\section*{Blocking-voltage tolerance of a punch-through drift layer}

A drift layer grown slightly too thin or doped slightly too heavily blocks less voltage than its design value. This guide derives how much less. At each \emph{Pause}, cover the text below it and write down your prediction before reading on.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The junction is planar, and all quantities depend on one coordinate $x$. The n-type drift layer fills $0<x<W$, with a p$^+$ region at $x<0$ and an n$^+$ region at $x>W$.
\item The donor density $N$ is uniform, every donor is ionised, and under reverse bias the layer contains no mobile charge wherever the field is nonzero. The permittivity is $\varepsilon$, and $q>0$ is the elementary charge.
\item The p$^+$ and n$^+$ regions act as ideal conductors, so the potential drops in the drift layer alone. The built-in potential is set to zero, so this drop equals the applied reverse voltage.
\item Blocking ends when the largest field in the layer reaches the critical field $E$. The value of $E$ stays fixed when $W$ or $N$ changes.
\item An error in $W$ or $N$ is one constant shift for the whole layer.
\end{enumerate}

The symbol $F(x)$ denotes the magnitude of the field. In reverse bias the field points from the n side to the p side, along $-x$, so its $x$-component is $-F$.

\subsection*{Step 1: the field profile}

\emph{Pause.} Where in the layer is the field largest, and what shape does $F(x)$ have?

Gauss's law for the $x$-component reads $d(-F)/dx=qN/\varepsilon$, because ionised donors carry positive charge. Hence
\begin{equation}
\frac{dF}{dx}=-\frac{qN}{\varepsilon}.
\end{equation}
The slope is negative and constant. The field is therefore largest at $x=0$ and falls along a straight line. At the blocking limit $F(0)=E$, and integration from $0$ to $x$ gives
\begin{equation}
F(x)=E-\frac{qN}{\varepsilon}\,x .
\label{eq:field}
\end{equation}

Define the dimensionless number
\begin{equation}
u=\frac{qNW}{\varepsilon E}.
\label{eq:u}
\end{equation}
It is the fraction of the peak field that the donors remove across the full thickness, since (\ref{eq:field}) gives $F(W)=E(1-u)$. For $0<u<1$ the field is still positive at the n$^+$ region. This is the punch-through condition, and it is assumed from here on unless another range is named.

\subsection*{Step 2: the blocking voltage}

\emph{Pause.} The field profile is a trapezium. What is its area in terms of $E$, $W$ and $u$?

The potential $\varphi$ obeys $d\varphi/dx=-(-F)=F$, so the voltage is the integral of $F$ over the layer:
\begin{equation}
V=\int_0^W\left(E-\frac{qN}{\varepsilon}x\right)dx
=EW-\frac{qNW^2}{2\varepsilon}.
\label{eq:V}
\end{equation}
By (\ref{eq:u}), $qNW^2/(2\varepsilon)=EWu/2$. Therefore
\begin{equation}
V=EW\left(1-\frac{u}{2}\right).
\label{eq:Vu}
\end{equation}
This agrees with the trapezium rule: the mean of the end fields $E$ and $E(1-u)$ is $E(1-u/2)$, and its product with $W$ is the area.

\subsection*{Step 3: small errors}

\emph{Pause.} A thicker layer adds width to the trapezium. Does a thickness error of one percent therefore change $V$ by one percent?

Since $V>0$, take the logarithm of (\ref{eq:Vu}):
\begin{equation}
\ln V=\ln E+\ln W+\ln\left(1-\frac{u}{2}\right),
\end{equation}
where each logarithm is understood to act on a quantity divided by its unit. With $E$ fixed, the differential is
\begin{equation}
\frac{dV}{V}=\frac{dW}{W}-\frac{1/2}{1-u/2}\,du .
\label{eq:dlog}
\end{equation}
The number $u$ also changes. It is proportional to the product $NW$, with $\varepsilon$ and $E$ fixed, so
\begin{equation}
du=u\left(\frac{dW}{W}+\frac{dN}{N}\right).
\end{equation}
Insert this in (\ref{eq:dlog}) and collect the terms in $dW/W$. Their coefficient is
\begin{equation}
1-\frac{u/2}{1-u/2}=\frac{1-u/2-u/2}{1-u/2}=\frac{1-u}{1-u/2}.
\end{equation}
The result is
\begin{equation}
\frac{dV}{V}=S_W\,\frac{dW}{W}-S_N\,\frac{dN}{N},
\qquad
S_W=\frac{1-u}{1-u/2},
\qquad
S_N=\frac{u/2}{1-u/2}.
\label{eq:main}
\end{equation}

The answer to the question is no. For $0<u<1$ the numerator $1-u$ is smaller than the denominator $1-u/2$, so $S_W<1$. The reason is visible in the profile: added thickness lies at the far end of the layer, where the field is $E(1-u)$, which is below the mean field $E(1-u/2)$. The coefficient $S_W$ is the ratio of these two fields.

\subsection*{Step 4: what the coefficients say}

\emph{Pause.} Add $S_W$ and $S_N$. What do you get?

The numerators sum to $1-u+u/2=1-u/2$, so
\begin{equation}
S_W+S_N=1 .
\label{eq:sum}
\end{equation}
Sensitivity is shared between thickness and doping. Raising $u$ transfers it from thickness to doping. The two coefficients are equal when $1-u=u/2$, that is, at $u=2/3$. Above this value an error in doping costs more voltage than an equal relative error in thickness.

How does the balance between thickness and doping shift across the punch-through range? The plot shows $S_W$ and $S_N$ from (\ref{eq:main}) against $u$, with the critical field $E$ and the permittivity $\varepsilon$ held fixed. $S_W$ falls from 1 to 0 while $S_N$ rises from 0 to 1, both ever more steeply as $u$ grows, and the curves cross at $u=2/3$.

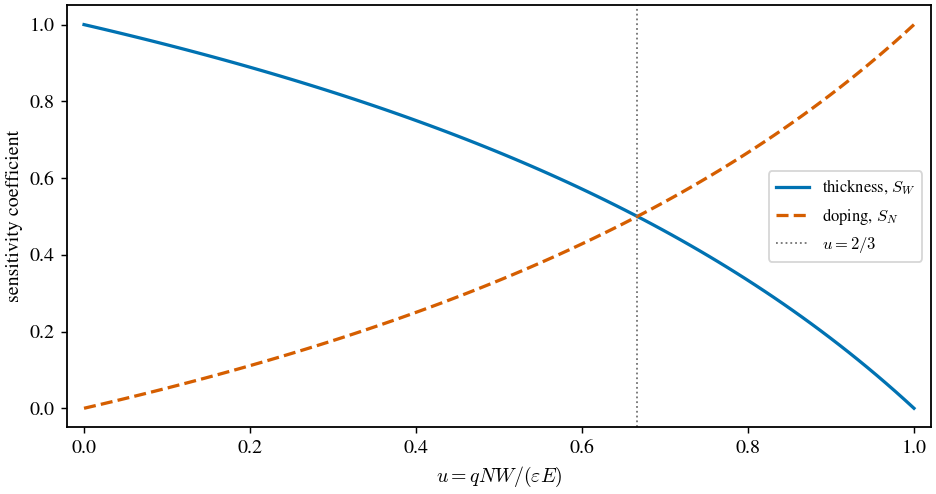

The upper end of the range gives a check. For $u\ge 1$ the field in (\ref{eq:field}) reaches zero at $x=\varepsilon E/(qN)\le W$, and the rest of the layer is undepleted. The voltage is then the area of a triangle,
\begin{equation}
V=\frac12\,E\,\frac{\varepsilon E}{qN}=\frac{\varepsilon E^2}{2qN}.
\end{equation}
It does not depend on $W$ and is inversely proportional to $N$, so for $u>1$ the coefficients are $S_W=0$ and $S_N=1$. The expressions in (\ref{eq:main}) tend to the same values as $u\to1$ from below.

Now let the growth specification be $|\Delta W|/W\le\tau_W$ and $|\Delta N|/N\le\tau_N$. To first order, the largest relative loss of voltage is
\begin{equation}
\ell=S_W\tau_W+S_N\tau_N ,
\label{eq:loss}
\end{equation}
reached when the layer is thin by $\tau_W$ and overdoped by $\tau_N$. By (\ref{eq:sum}), $\ell$ is a weighted mean of the two tolerances and lies between them.

\subsection*{Step 5: finite errors}

\emph{Pause.} Equation (\ref{eq:V}) is a polynomial in $W$ and $N$. Which products of errors can appear beyond first order?

Write $a=\Delta W/W$ and $b=\Delta N/N$. Replacing $W$ by $W(1+a)$ and $N$ by $N(1+b)$ in (\ref{eq:V}), then dividing by (\ref{eq:Vu}), gives
\begin{equation}
\frac{V+\Delta V}{V}=\frac{(1+a)-\frac{u}{2}(1+b)(1+a)^2}{1-u/2}.
\end{equation}
The product expands as
\begin{equation}
(1+b)(1+a)^2=1+2a+b+a^2+2ab+a^2b .
\end{equation}
Subtracting 1 from the ratio and grouping terms yields
\begin{equation}
\frac{\Delta V}{V}=S_W\,a-S_N\,b-S_N\left(a^2+2ab+a^2b\right).
\label{eq:finite}
\end{equation}
The first two terms reproduce (\ref{eq:main}). The bracket is the complete correction, provided the changed layer is also in punch-through.

The location of the worst case also follows without a small-error assumption. From (\ref{eq:V}),
\begin{equation}
\frac{\partial V}{\partial W}=E(1-u),
\qquad
\frac{\partial V}{\partial N}=-\frac{qW^2}{2\varepsilon}.
\end{equation}
If $u<1$ for the thickest and most heavily doped layer allowed, then $u<1$ for every allowed layer, because $u$ grows with both $W$ and $N$. Throughout the specification, $V$ then rises with $W$ and falls with $N$. Its minimum is at $W_-=W(1-\tau_W)$ and $N_+=N(1+\tau_N)$.

\subsection*{Numerical illustration: a layer for 1200 V}

Take a model of a 4H-SiC drift layer with thickness $W=10\,\mu\mathrm{m}$ and a required blocking voltage $V_r=1200\,\mathrm{V}$. The assumed parameters are a critical field $E=200\,\mathrm{V}/\mu\mathrm{m}$, a relative permittivity $\varepsilon/\varepsilon_0=10$ and a donor density $N=8 \times 10^{15}\,\mathrm{cm^{-3}}$. The specification is $\tau_W=3\,\%$ and $\tau_N=10\,\%$. The voltages below belong to this model.

\emph{Pause.} Will the worst allowed layer still block $V_r$?

Equations (\ref{eq:u}) and (\ref{eq:Vu}) give
\begin{equation}
u=0.724,\qquad V=1276\,\mathrm{V}.
\end{equation}
The nominal layer is in punch-through and meets the requirement with a margin of 76 V. The thickest and most heavily doped layer allowed has $u=0.820$, so the whole specification lies in the punch-through range. The coefficients are
\begin{equation}
S_W=0.433,\qquad S_N=0.567.
\end{equation}
Since $u>2/3$, doping has the larger coefficient. The first-order loss (\ref{eq:loss}) has two parts:
\begin{equation}
S_W\tau_W=1.30\,\%,\qquad
S_N\tau_N=5.67\,\%,\qquad
\ell=6.97\,\%.
\end{equation}
With $a=-\tau_W$ and $b=\tau_N$, the last term of (\ref{eq:finite}) returns 0.284 \% of the nominal voltage. The complete change is therefore $-6.69\,\%$, and the worst layer blocks
\begin{equation}
V(W_-,N_+)=1191\,\mathrm{V}.
\end{equation}
This is below $V_r$: the nominal design passes, but its specification does not.

To repair the specification at unchanged $\tau_W$, set $V=V_r$ in (\ref{eq:V}) at thickness $W_-$ and doping $N(1+b)$, and solve for $b$:
\begin{equation}
b_{\max}=\frac{2\varepsilon\,(EW_--V_r)}{qNW_-^2}-1=8.66\,\%.
\end{equation}
Holding the doping excess at or below this value keeps every layer within the thickness tolerance at or above 1200 V in the model.